# Optimum overlap length of two resistive sheets

A film of indium tin oxide (ITO) overlaps a p-GaN current-spreading layer over a length $d$. Current arrives in the p-GaN at one end of the overlap and leaves in the ITO at the opposite end. A short overlap squeezes the current through a small interface area, while a long overlap adds sheet length to the path. The resistance between the two ends is least at

$$
\cosh\frac{d^*}{L}=1+\frac{R_s+R_m}{\sqrt{R_sR_m}},\qquad
L=\sqrt{\frac{\rho_c}{R_s+R_m}} .
$$

Here $R_s$ and $R_m$ are the sheet resistances of p-GaN and ITO within the overlap, and $\rho_c$ is the specific contact resistivity of the interface. The length $L$ is the transfer length of the pair.

## Model and conventions

The overlap occupies $0\le x\le d$ and has width $W$. Currents are positive towards increasing $x$.

- The current $I$ enters the p-GaN at $x=0$ and leaves the ITO at $x=d$. No current passes the ITO edge at $x=0$, the p-GaN edge at $x=d$, or the outer faces of the two sheets.
- The potentials $V_s(x)$ and $V_m(x)$ vary along $x$ alone.
- $R_s$, $R_m$ and $\rho_c$ are positive constants, and the interface is ohmic: its current density is $J=(V_s-V_m)/\rho_c$, positive from p-GaN to ITO.
- The sheet lengths outside the overlap stay fixed when $d$ changes, so they add a constant to the total resistance.

The overlap resistance is

$$
R(d)=\frac{V_s(0)-V_m(d)}{I}.
$$

Let $f(x)$ be the fraction of the current carried by the p-GaN. The ITO carries the fraction $1-f$, and the end conditions are $f(0)=1$ and $f(d)=0$. Current conservation gives

$$
J=-\frac{I}{W}\,f'(x).
$$

Three abbreviations shorten the algebra:

$$
R_\Sigma=R_s+R_m,\qquad p=\frac{R_s}{R_\Sigma},\qquad q=\frac{R_m}{R_\Sigma},
$$

so that $p+q=1$ and $\rho_c=R_\Sigma L^2$.

## First derivation: solve for the current, then differentiate

### The current distribution

Ohm's law in the sheets reads

$$
V_s'=-\frac{I R_s}{W}f,\qquad V_m'=-\frac{I R_m}{W}(1-f).
$$

The interface law reads $V_s-V_m=-(I\rho_c/W)f'$. Differentiating it and inserting the sheet equations gives

$$
\rho_c f''=R_sf-R_m(1-f)=R_\Sigma(f-q),
$$

or $L^2f''=f-q$. The solution that meets both end conditions is

$$
f(x)=q+\frac{p\sinh\frac{d-x}{L}-q\sinh\frac{x}{L}}{\sinh\frac dL}.
$$

### The resistance

Follow the potential along the p-GaN from $0$ to $d$, then across the interface at $x=d$:

$$
RW=R_s\int_0^d f\,dx-\rho_c f'(d).
$$

With $\delta=d/L$, the two pieces are

$$
\int_0^d f\,dx=qd+L(p-q)\frac{\cosh\delta-1}{\sinh\delta},
\qquad
-f'(d)=\frac{p+q\cosh\delta}{L\sinh\delta}.
$$

Insert $R_s=pR_\Sigma$ and $\rho_c=R_\Sigma L^2$. In the numerator over $\sinh\delta$, the coefficient of $\cosh\delta$ is

$$
p(p-q)+q=p^2+q(1-p)=p^2+q^2,
$$

and the constant term is

$$
-p(p-q)+p=p(1-p)+pq=2pq.
$$

Therefore

$$
RW=R_\Sigma L\,F(\delta),\qquad
F(\delta)=pq\,\delta+\frac{(p^2+q^2)\cosh\delta+2pq}{\sinh\delta}.
$$

For $\delta\to0$ the leading term is $RW=\rho_c/d$, the resistance of an interface with uniform current density. For $\delta\to\infty$ the slope of $RW$ with respect to $d$ tends to $pqR_\Sigma=R_sR_m/(R_s+R_m)$, the sheet resistance of the two layers in parallel. The resistance thus falls at first and rises in the end.

### The minimum

Differentiation gives

$$
F'(\delta)=pq-\frac{p^2+q^2+2pq\cosh\delta}{\sinh^2\delta}.
$$

Use $\sinh^2\delta=\cosh^2\delta-1$ and $p^2+q^2=1-2pq$ to combine the terms:

$$
F'(\delta)=\frac{pq(\cosh\delta-1)^2-1}{\sinh^2\delta}.
$$

The numerator increases with $\delta$ and changes sign once, from negative to positive. The minimum is therefore unique, and it lies at

$$
\cosh\delta^*=1+\frac1{\sqrt{pq}}=1+\frac{R_s+R_m}{\sqrt{R_sR_m}} .
$$

## Second derivation: complete the square in the dissipated power

This route does not solve for the current distribution at a general $d$. It finds a lower bound on the resistance that holds for every overlap length, then finds the length that reaches it.

### Resistance as dissipated power

Per unit length, the sheets dissipate $(I^2/W)\,g(f)$ with

$$
g(f)=R_sf^2+R_m(1-f)^2,
$$

and the interface dissipates $\rho_cJ^2W=(I^2/W)\rho_cf'^2$. The supplied power is $I^2R$, so energy balance gives

$$
RW=\int_0^d\left[g(f)+\rho_cf'^2\right]dx .
$$

### A bound independent of $d$

Complete the square:

$$
g+\rho_cf'^2=\left(\sqrt g+\sqrt{\rho_c}\,f'\right)^2-2\sqrt{\rho_c\,g}\,f' .
$$

Since $f$ runs from 1 to 0, the integral of the last term depends on the end values alone:

$$
-2\sqrt{\rho_c}\int_0^d\sqrt{g(f)}\,f'\,dx
=2\sqrt{\rho_c}\int_0^1\sqrt{g(f)}\,df\equiv B .
$$

The square is never negative, so $RW\ge B$ for every $d$. Equality requires

$$
f'=-\sqrt{\frac{g(f)}{\rho_c}}
$$

throughout the overlap. Because $g$ is positive, this equation takes $f$ from 1 to 0 over one definite length:

$$
d^*=\sqrt{\rho_c}\int_0^1\frac{df}{\sqrt{g(f)}} .
$$

### The bound is reached

Thomson's principle applies to linear conductors with positive resistances and a prescribed terminal current: among all distributions that conserve current, the actual one dissipates the least power. At $d=d^*$ the distribution defined by the first-order equation is an admissible trial, and its power integral equals $B$. Hence $RW\le B$ at this length. Together with $RW\ge B$, this gives $RW=B$.

At any other length the actual distribution cannot satisfy the equality condition, so $RW>B$. The overlap $d^*$ is therefore the unique minimum.

### The optimum length

Write $g(f)=R_\Sigma[(f-q)^2+pq]$ and substitute $y=f-q$:

$$
\frac{d^*}{L}=\int_{-q}^{p}\frac{dy}{\sqrt{y^2+pq}}
=\operatorname{arsinh}\sqrt{\frac pq}+\operatorname{arsinh}\sqrt{\frac qp}.
$$

Call the two terms $\alpha$ and $\beta$. Since $p+q=1$, their hyperbolic cosines are $\cosh\alpha=1/\sqrt q$ and $\cosh\beta=1/\sqrt p$. The product of their hyperbolic sines is 1. The addition theorem then gives

$$
\cosh\frac{d^*}{L}=\cosh\alpha\cosh\beta+\sinh\alpha\sinh\beta
=\frac1{\sqrt{pq}}+1,
$$

which is the first result again.

### The least resistance

The same substitution in $B$ gives

$$
R^*W=2R_\Sigma L\int_{-q}^{p}\sqrt{y^2+pq}\,dy
=R_\Sigma L\left[p^{3/2}+q^{3/2}+pq\,\frac{d^*}{L}\right].
$$

The equality condition also says $\rho_cf'^2=g(f)$ at every $x$. At the optimum, the interface dissipates as much power as the two sheets together, both locally and in total.

## Using the result

### Equal sheets and unequal sheets

For $R_s=R_m$ the condition becomes $\cosh(d^*/L)=3$, so $d^*=$ 1.763 $L$. For any pair, $R_s+R_m\ge2\sqrt{R_sR_m}$. Equal sheets therefore have the smallest ratio $d^*/L$. As $R_m/R_s\to0$, the ratio grows without bound.

With both sheet resistances fixed, $d^*$ and $R^*$ are each proportional to $\sqrt{\rho_c}$. A fourfold contact resistivity doubles both.

### A model ITO/p-GaN stack

Take a model stack with assumed values $R_s=$ 50000 Ω per square for the p-GaN, $R_m=$ 20 Ω per square for the ITO, and $\rho_c=$ 0.001 Ω cm². The width is 100 µm. The formulas give:

- transfer length $L=$ 1.41 µm;
- optimum overlap $d^*=$ 6.54 µm, or 4.63 $L$;
- least overlap resistance $R^*=$ 708 Ω.

The function $F$ also gives the cost of missing the optimum. The table compares the model stack with a pair of equal sheets, each relative to its own minimum.

| $d/d^*$ | $R/R^*$, model stack | $R/R^*$, equal sheets |
|---|---:|---:|
| 1/2 | 1.0188 | 1.2436 |
| 1 | 1 | 1 |
| 2 | 1.0016 | 1.2299 |
| 4 | 1.0053 | 1.9721 |

In the model stack, doubling the optimum length costs less than one percent, and halving it costs more than doubling it. For equal sheets, either change costs more than a fifth.

Beyond the optimum, the curve of the model stack stays almost flat up to $4d^*$, while that of equal sheets climbs steadily. The plot shows $R/R^*$ against $d/d^*$ for the model stack, with $R_s=$ 50000 Ω and $R_m=$ 20 Ω per square, and for $R_s=R_m$. Towards short overlaps both curves rise, and the one for equal sheets is again the steeper.

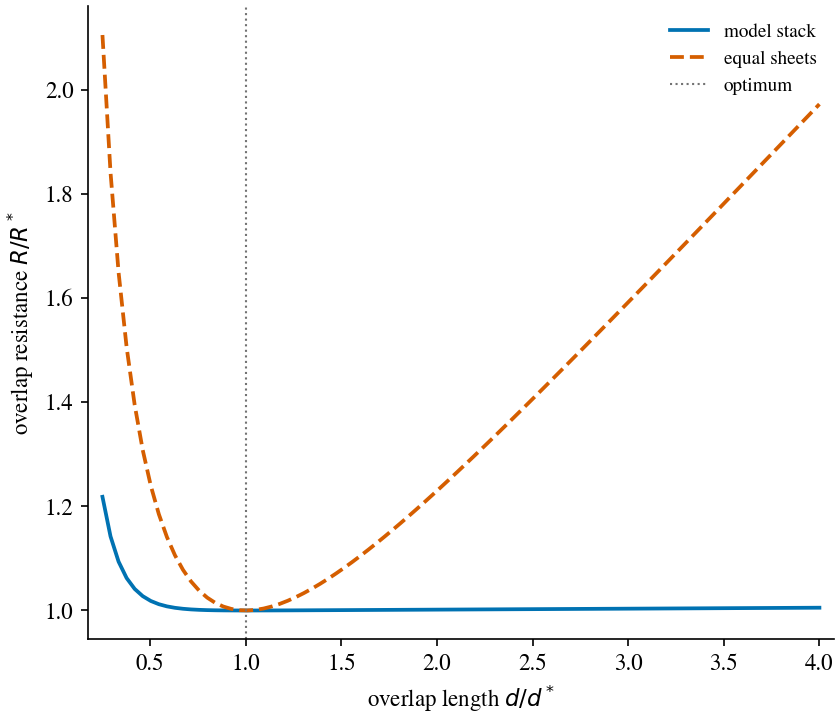

### Problem: a fixed p-GaN length

The p-GaN now has a fixed length $D$ from the current entry to its far edge. The ITO covers the last part, of length $d\le D$, and the current leaves the ITO at the far edge. The uncovered p-GaN has the same sheet resistance $R_s$. Which $d$ gives the least total resistance?

**Solution.** The uncovered length $D-d$ now depends on $d$:

$$
R_{\rm tot}W=R_s(D-d)+R_\Sigma L\,F(d/L).
$$

Its derivative with respect to $d$ is $R_\Sigma(F'-p)$. The expression for $F'$ shows that $F'<pq$, so the derivative is less than $R_\Sigma(pq-p)=-R_\Sigma p^2$. The total resistance falls for every increase of $d$, and the best choice is $d=D$. The formula for $d^*$ answers a different layout question, in which the sheet lengths outside the overlap are fixed.

## What each route assumes

Both routes use the model stated at the start: potentials that vary along $x$ alone, uniform sheets, a uniform ohmic interface, current entry and exit at opposite ends, and fixed lengths outside the overlap.

**The first route** assumes Ohm's law and current conservation at each point. Constant $R_s$, $R_m$ and $\rho_c$ turn these laws into a linear differential equation with constant coefficients. The route yields $R(d)$ at every overlap length, and the minimum follows from its derivative.

**The second route** assumes energy balance and Thomson's principle, with the linearity, positive resistances and prescribed current which that principle requires. Constant $R_s$, $R_m$ and $\rho_c$ make the power density depend on $f$ and $f'$ without explicit dependence on $x$, so the bound $B$ is the same for all $d$. The route yields the optimum length and the least resistance without the function $R(d)$.